\section*{Gaussian fit of the Slater factor: limits and scaling}

\subsection*{Problem and dimensional analysis}

We replace the Slater factor $e^{-\gamma r}$, where $r$ is the distance between two electrons, by a sum of $N$ Gaussians. We use atomic units, so lengths are in bohr. The premises are $\gamma>0$, distinct exponents $0<\zeta_1<\dots<\zeta_N$ and a weight exponent $\omega\ge 0$. The coefficients $c_i$ minimise
\begin{equation}\label{eq:E}
E=\int_0^\infty r^2e^{-\omega r^2}\Big[e^{-\gamma r}-\sum_{i=1}^N c_i\,e^{-\zeta_i r^2}\Big]^2dr .
\end{equation}
The $c_i$ are pure numbers, $\gamma$ is an inverse length, $\zeta_i$ and $\omega$ are inverse squared lengths, and $E$ is a volume. Taking $1/\gamma$ as the unit of length gives the dimensionless quantities $x=\gamma r$, $\alpha_i=\zeta_i/\gamma^2$ and $w=\omega/\gamma^2$. Then $E=\gamma^{-3}\mathcal{E}$, with
\begin{equation}\label{eq:reduced}
\mathcal{E}=\int_0^\infty x^2e^{-wx^2}\big[e^{-x}-g(x)\big]^2dx,
\qquad g(x)=\sum_i c_i\,e^{-\alpha_i x^2}.
\end{equation}
Since $\gamma$ has dropped out of $\mathcal{E}$, a fit made once serves for every $\gamma$ under the rule
\begin{equation}\label{eq:rule}
\zeta_i=\gamma^2\alpha_i,\qquad \omega=\gamma^2w,\qquad c_i\ \text{unchanged}.
\end{equation}
The weight exponent is rescaled together with the Gaussian exponents. For the correlation factor $F(r)=-e^{-\gamma r}/\gamma$, which is normalised to unit slope at $r=0$, the expansion coefficients are $-c_i/\gamma$.

\subsection*{Normal equations}

Setting $\partial\mathcal{E}/\partial c_i=0$ in \eqref{eq:reduced} gives
\begin{equation}\label{eq:normal}
Ac=b,\qquad A_{ij}=\frac{\sqrt\pi}{4(\alpha_i+\alpha_j+w)^{3/2}},\qquad b_i=B(\alpha_i+w),
\end{equation}
where $B(s)=\int_0^\infty x^2e^{-x-sx^2}dx$. The matrix $A$ is the Gram matrix of linearly independent functions, so it is positive definite and the minimum is unique. Differentiation under the integral sign gives $B=-dI/ds$, and completing the square gives
\begin{equation}\label{eq:I}
I(s)=\int_0^\infty e^{-x-sx^2}dx=\frac12\sqrt{\frac{\pi}{s}}\;\mathrm{erfcx}\Big(\frac{1}{2\sqrt s}\Big),
\end{equation}
with $\mathrm{erfcx}(z)=e^{z^2}\mathrm{erfc}(z)$. Let $J=\int_0^\infty xe^{-x-sx^2}dx$. Integrating the derivatives of $e^{-x-sx^2}$ and $xe^{-x-sx^2}$ over $x$ yields $I+2sJ=1$ and $J+2sB=I$, hence
\begin{equation}\label{eq:B}
B(s)=\frac{(1+2s)I(s)-1}{4s^2}.
\end{equation}
The squared norm of $e^{-x}$ under the weight is $\mathcal{N}=B(w/4)/8$, and the minimum is $\mathcal{E}=\mathcal{N}-b^{T}c$. The relative error $\epsilon=(\mathcal{E}/\mathcal{N})^{1/2}$ is therefore invariant under \eqref{eq:rule}.

For the limits we rewrite \eqref{eq:normal} in terms of averages over the normalised distribution $4\pi^{-1/2}\sigma^{3/2}x^2e^{-\sigma x^2}$. The averages of $e^{-x}$ and of $g$ are
\begin{equation}\label{eq:SG}
S(\sigma)=\frac{4\sigma^{3/2}}{\sqrt\pi}B(\sigma),\qquad
G(\sigma)=\sum_j c_j\Big(\frac{\sigma}{\sigma+\alpha_j}\Big)^{3/2}.
\end{equation}
Multiplying row $i$ of \eqref{eq:normal} by $4(\alpha_i+w)^{3/2}/\sqrt\pi$ turns it into
\begin{equation}\label{eq:match}
G(\alpha_i+w)=S(\alpha_i+w),\qquad i=1,\dots,N .
\end{equation}
The fit thus reproduces the average of the Slater factor at $N$ widths of the distribution.

\subsection*{Wide and narrow distributions}

For small $\sigma$ we expand $e^{-\sigma x^2}$ inside $B$ and use $\int_0^\infty x^ne^{-x}dx=n!$. For large $\sigma$ we expand $e^{-x}$ and use Gaussian moments. The results are
\begin{equation}\label{eq:wide}
S=\frac{8\sigma^{3/2}}{\sqrt\pi}\big[1-12\sigma+O(\sigma^2)\big],\qquad \sigma\to0,
\end{equation}
\begin{equation}\label{eq:narrow}
S=1-\frac{2}{\sqrt{\pi\sigma}}+\frac{3}{4\sigma}+O(\sigma^{-3/2}),\qquad \sigma\to\infty .
\end{equation}
In each case the Taylor remainder of the exponential is bounded by the first omitted term, which establishes the stated orders. The two leading terms cross at $\sigma_*=\pi^{1/3}/4=0.366$. The first corrections equal the leading terms at $\sigma=1/12$ and $\sigma=4/\pi$, respectively, and these values bracket $\sigma_*$.

\subsection*{The three-term fit at $\gamma=0.9$ bohr$^{-1}$}

Our setting is a calculation on H$_2$O with $\gamma=0.9$ bohr$^{-1}$ and $N=3$. No other datum of the molecule enters \eqref{eq:E}. We assume the model weight $w=2$ and the three round exponents $\alpha_i$ in the table, and all numbers below belong to this model fit. Equations \eqref{eq:normal} and \eqref{eq:rule} give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $\alpha_i$ (assumed) & $\zeta_i$ (bohr$^{-2}$) & $c_i$ & $-c_i/\gamma$ (bohr)\\
\hline
1 & 0.3 & 0.2430 & 0.4347 & -0.4830\\
2 & 2 & 1.620 & 0.3276 & -0.3640\\
3 & 15 & 12.15 & 0.1674 & -0.1860\\
\hline
\end{tabular}
\end{center}

The rescaled weight exponent is $\omega=1.62$ bohr$^{-2}$, and the relative error is $\epsilon=0.37$ percent.

If the Gaussian exponents are rescaled but $\omega$ is left at 2 bohr$^{-2}$, its value for $\gamma=1$ bohr$^{-1}$, the reduced weight exponent becomes $w=2.47$. This is a different minimisation, and its coefficients are 0.4345, 0.3281 and 0.1669.

\subsection*{Small and large distance}

Define the moments $m_k=\sum_i c_i\alpha_i^k$. Expanding the Gaussians at small $x$ gives
\begin{equation}\label{eq:smallx}
g(x)=m_0-m_1x^2+\tfrac12m_2x^4+O(x^6),
\end{equation}
with $m_0=0.930$, $m_1=3.30$ and $m_2=39.0$ for our fit. At the origin the fit lies below the Slater factor by $1-m_0=0.0702$, whatever the value of $\gamma$.

The slope of the fitted $F$ with respect to $r$ is $-g'(x)=2m_1x-2m_2x^3+O(x^5)$, whereas the slope of $F$ itself is $e^{-x}=1-x+O(x^2)$. The fitted slope vanishes at $r=0$ for any finite $N$ and any coefficients. Kato's cusp condition requires the spherically averaged $\partial\Psi/\partial r$ at $r=0$ to equal $\Psi/2$. A wavefunction built from the fit and smooth orbitals therefore violates the condition wherever $\Psi\neq0$ at coalescence.

The leading terms of the two slopes, $2m_1x$ and $1$, are equal at the inner crossover
\begin{equation}\label{eq:rc}
r_c=\frac{1}{2\gamma m_1}=0.169\ \text{bohr}.
\end{equation}
The full equation $-g'(x)=e^{-x}$ has a root at $r=0.206$ bohr.

At large $x$ the most diffuse Gaussian dominates:
\begin{equation}\label{eq:largex}
\frac{g(x)}{e^{-x}}=c_1e^{x-\alpha_1x^2}\Big[1+\frac{c_2}{c_1}e^{-(\alpha_2-\alpha_1)x^2}+\frac{c_3}{c_1}e^{-(\alpha_3-\alpha_1)x^2}\Big].
\end{equation}
The ratio tends to zero. We define the outer crossover as the point where its leading term falls through $1/2$. For $c_1>0$ and a positive radicand, the resulting quadratic equation gives
\begin{equation}\label{eq:rt}
r_t=\frac{1+\sqrt{1+4\alpha_1\ln(2c_1)}}{2\alpha_1\gamma}=3.54\ \text{bohr}.
\end{equation}
Both crossovers scale as $1/\gamma$. Changing $\gamma$ moves the interval between them and leaves the ratio $r_t/r_c=21.0$ fixed.

The fit is compared with the Slater factor in the figure, which shows their ratio $g/e^{-x}$ and the leading term of \eqref{eq:largex} against $r$ for $\gamma=0.9$ bohr$^{-1}$, $w=2$ and the tabulated exponents. The ratio starts from $m_0=0.930$, reaches one near $r_c$ and stays close to one over most of the logarithmic interval up to $r_t$. At large distance only the most diffuse Gaussian remains, and the ratio falls through $1/2$ at $r_t$ on its way to zero.

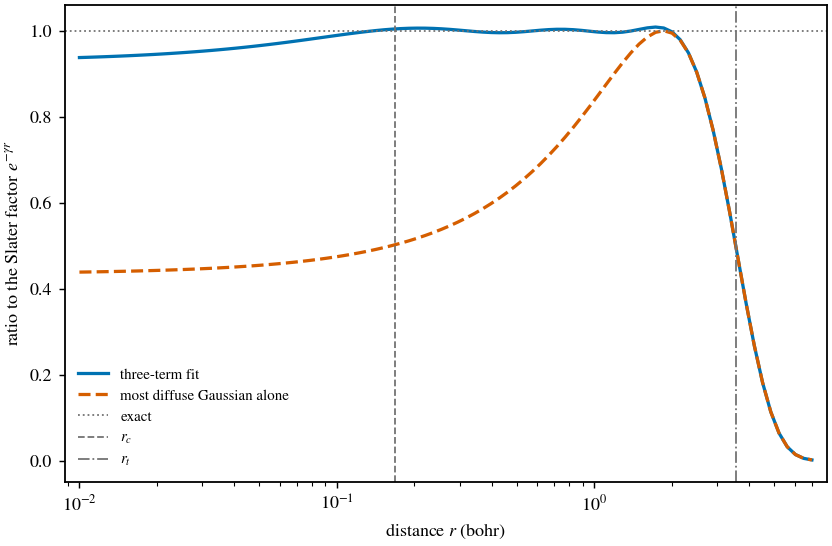

\subsection*{Small and large weight exponent}

Differentiating \eqref{eq:normal} with respect to any parameter $\lambda$ gives
\begin{equation}\label{eq:response}
\frac{\partial c}{\partial\lambda}=A^{-1}\Big(\frac{\partial b}{\partial\lambda}-\frac{\partial A}{\partial\lambda}\,c\Big).
\end{equation}
At $w=0$ the matrix $A$ is still positive definite and all entries are smooth in $w$, because every $\alpha_i$ is positive. There $\partial b_i/\partial w=B'(\alpha_i)$ and $\partial A_{ij}/\partial w=-\tfrac38\sqrt\pi\,(\alpha_i+\alpha_j)^{-5/2}$. For our exponents this gives
\begin{equation}\label{eq:smallw}
c=\begin{pmatrix}0.466\\ 0.244\\ 0.279\end{pmatrix}
+w\begin{pmatrix}-0.164\\ 0.465\\ -0.644\end{pmatrix}+O(w^2).
\end{equation}

For $w\to\infty$ at fixed $\alpha_i$ we put $y=\sqrt w\,x$. The weight becomes proportional to $y^2e^{-y^2}$, and the target is $1-y/\sqrt w+O(1/w)$. The divided differences of $e^{-\alpha y^2/w}$ with respect to $\alpha$, of orders zero, one and two, span the same space as the three Gaussians. Multiplied by $1$, $-w$ and $2w^2$, they equal $1$, $y^2$ and $y^4$ up to $O(1/w)$. Hence
\begin{equation}\label{eq:glarge}
g=1-\frac{p(y)}{\sqrt w}+O(1/w),
\end{equation}
where $p$ is the weighted projection of $y$ onto $1$, $y^2$ and $y^4$. We require $y-p$ to be orthogonal to these three functions and use $\int_0^\infty y^ne^{-y^2}dy=\tfrac12\Gamma\big(\tfrac{n+1}{2}\big)$, which gives
\begin{equation}\label{eq:p}
p(y)=\frac{1}{\sqrt\pi}\Big(\frac34+y^2-\frac{y^4}{15}\Big).
\end{equation}
The weighted means of $y^2$ and $p^2$ are $3/2$ and $47/(10\pi)$, and their difference is the mean of $(y-p)^2$. It follows that
\begin{equation}\label{eq:largew}
1-m_0=\frac{3}{4\sqrt{\pi w}}+O(1/w),\qquad
\epsilon=\Big(\frac32-\frac{47}{10\pi}\Big)^{1/2}\frac{1}{\sqrt w}+O(1/w).
\end{equation}
The $y^4$ term of \eqref{eq:p} comes from the second divided difference, whose factor $2w^2$ dominates the coefficients:
\begin{equation}\label{eq:cgrow}
c_i\sim\frac{2w^{3/2}}{15\sqrt\pi\,\prod_{j\ne i}(\alpha_i-\alpha_j)} .
\end{equation}
The error thus falls as $w^{-1/2}$ while the coefficients alternate in sign and grow as $w^{3/2}$. At $w=2000$ the normal equations and the leading terms compare as follows:

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $1-m_0$ & $\epsilon$ (percent) & $c_1$ & $c_2$ & $c_3$\\
\hline
Normal equations & 0.00942 & 0.142 & 262.7 & -297.9 & 36.1\\
Leading terms & 0.00946 & 0.140 & 269.2 & -304.5 & 35.2\\
\hline
\end{tabular}
\end{center}

Each entry $A_{ij}$ changes from constant to $w^{-3/2}$ behaviour at $w=\alpha_i+\alpha_j$. The crossover therefore extends from $2\alpha_1=0.60$ to $2\alpha_3=30$, and our $w=2$ lies inside it. If $\omega$ and the $\alpha_i$ are held fixed while $\gamma$ varies, then $w=\omega/\gamma^2$. For $\omega>0$ the coefficients then grow as $\gamma^{-3}$ at small $\gamma$ and approach their $w=0$ values with a correction of order $\gamma^{-2}$ at large $\gamma$.

\subsection*{Diffuse and tight exponents}

As $\alpha_1\to0$ at fixed $w>0$, the first Gaussian becomes a constant, which has a finite norm under the weight. Equation \eqref{eq:response} applies with $\partial b_i/\partial\alpha_1=\delta_{i1}B'(w)$ and
\begin{equation}\label{eq:dA}
\frac{\partial A_{ij}}{\partial\alpha_1}=-\frac{3\sqrt\pi\,(\delta_{i1}+\delta_{j1})}{8(\alpha_i+\alpha_j+w)^{5/2}} .
\end{equation}
With our other parameters, $c_1$ tends to 0.275 with slope $\partial c_1/\partial\alpha_1=0.447$. The entry $A_{11}$ crosses over at $\alpha_1=w/2$, and $A$ becomes singular when $\alpha_1$ reaches $\alpha_2$. The diffuse regime is accordingly $\alpha_1\ll\min(w/2,\alpha_2)$.

As $\alpha_3\to\infty$, the coefficient $c_3$ enters the first two conditions \eqref{eq:match} with a factor of order $\alpha_3^{-3/2}$. Thus $c_1$ and $c_2$ approach the coefficients of the two-term fit, whose sum we call $\hat m_0$. In the third condition the left side is $\hat m_0+2^{-3/2}c_3+O(1/\alpha_3)$, and \eqref{eq:narrow} supplies the right side:
\begin{equation}\label{eq:tight}
c_3=2^{3/2}\Big(1-\hat m_0-\frac{2}{\sqrt{\pi\alpha_3}}\Big)+O(1/\alpha_3).
\end{equation}
Here $\hat m_0=0.804$, so $c_3$ tends to 0.554 and the value at the origin tends to $\hat m_0+c_3=1.36$. An arbitrarily tight third Gaussian therefore makes the fit overshoot at $r=0$. The correction in \eqref{eq:tight} equals the leading term at $\alpha_3=4/[\pi(1-\hat m_0)^2]=33.2$, and our $\alpha_3=15$ lies below this crossover.

\subsection*{Small and large $\gamma$ in a two-electron integral}

Take a model pair of electrons with independent normalised densities proportional to $e^{-2\mu r_1^2}$ and $e^{-2\mu r_2^2}$ about one centre. Each Cartesian coordinate has variance $1/(4\mu)$, so each component of the separation has variance $1/(2\mu)$, and $r$ is distributed as $r^2e^{-\mu r^2}$. The two-electron integrals over $e^{-\gamma r}$ and over the fit rescaled by \eqref{eq:rule} are then $S(\sigma)$ and $G(\sigma)$ of \eqref{eq:SG}, with $\sigma=\mu/\gamma^2$.

For small $\gamma$, expanding \eqref{eq:SG} gives $G=m_0-3m_1/(2\sigma)+O(\sigma^{-2})$. The term linear in $\gamma$ that appears in \eqref{eq:narrow} is absent from $G$, because the fit has zero slope at the origin. Division gives
\begin{equation}\label{eq:smallgamma}
\frac{G}{S}=m_0\Big(1+\frac{2\gamma}{\sqrt{\pi\mu}}\Big)+O(\gamma^2/\mu).
\end{equation}
For large $\gamma$ we have $G=\sigma^{3/2}\big[m_{-3/2}-\tfrac32m_{-5/2}\,\sigma+O(\sigma^2)\big]$. Both integrals fall as $\gamma^{-3}$, and with \eqref{eq:wide} their ratio is
\begin{equation}\label{eq:largegamma}
\frac{G}{S}=\frac{\sqrt\pi}{8}m_{-3/2}\Big[1+\Big(12-\frac{3m_{-5/2}}{2m_{-3/2}}\Big)\frac{\mu}{\gamma^2}+O(\mu^2/\gamma^4)\Big].
\end{equation}
For our fit the prefactor is 0.612 and the coefficient of $\mu/\gamma^2$ in the bracket is 7.18. The fit underestimates the integral in both limits. Between them, \eqref{eq:match} gives $G=S$ at $\mu=\zeta_i+\omega$. At $\gamma=0.9$ bohr$^{-1}$ these pair exponents are 1.86, 3.24 and 13.8 bohr$^{-2}$.

With an assumed pair exponent $\mu=1$ bohr$^{-2}$, the model integrals are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\gamma$ (bohr$^{-1}$) & $\sigma$ & $S$ & $G$ & $G/S$\\
\hline
0.1 & 100 & 0.89430 & 0.88657 & 0.9914\\
0.3 & 11.1 & 0.71997 & 0.71977 & 0.9997\\
0.9 & 1.23 & 0.39459 & 0.39446 & 0.9997\\
3 & 0.111 & 0.07615 & 0.06514 & 0.8555\\
9 & 0.0123 & 0.00541 & 0.00358 & 0.6609\\
\hline
\end{tabular}
\end{center}

The crossover of $S$ from a constant to $\gamma^{-3}$ decay lies at $\gamma_*=\sqrt{\mu/\sigma_*}=1.65$ bohr$^{-1}$. The setting $\gamma=0.9$ bohr$^{-1}$ is below it, and there the three-term fit reproduces the model integral with a relative error of magnitude 0.033 percent.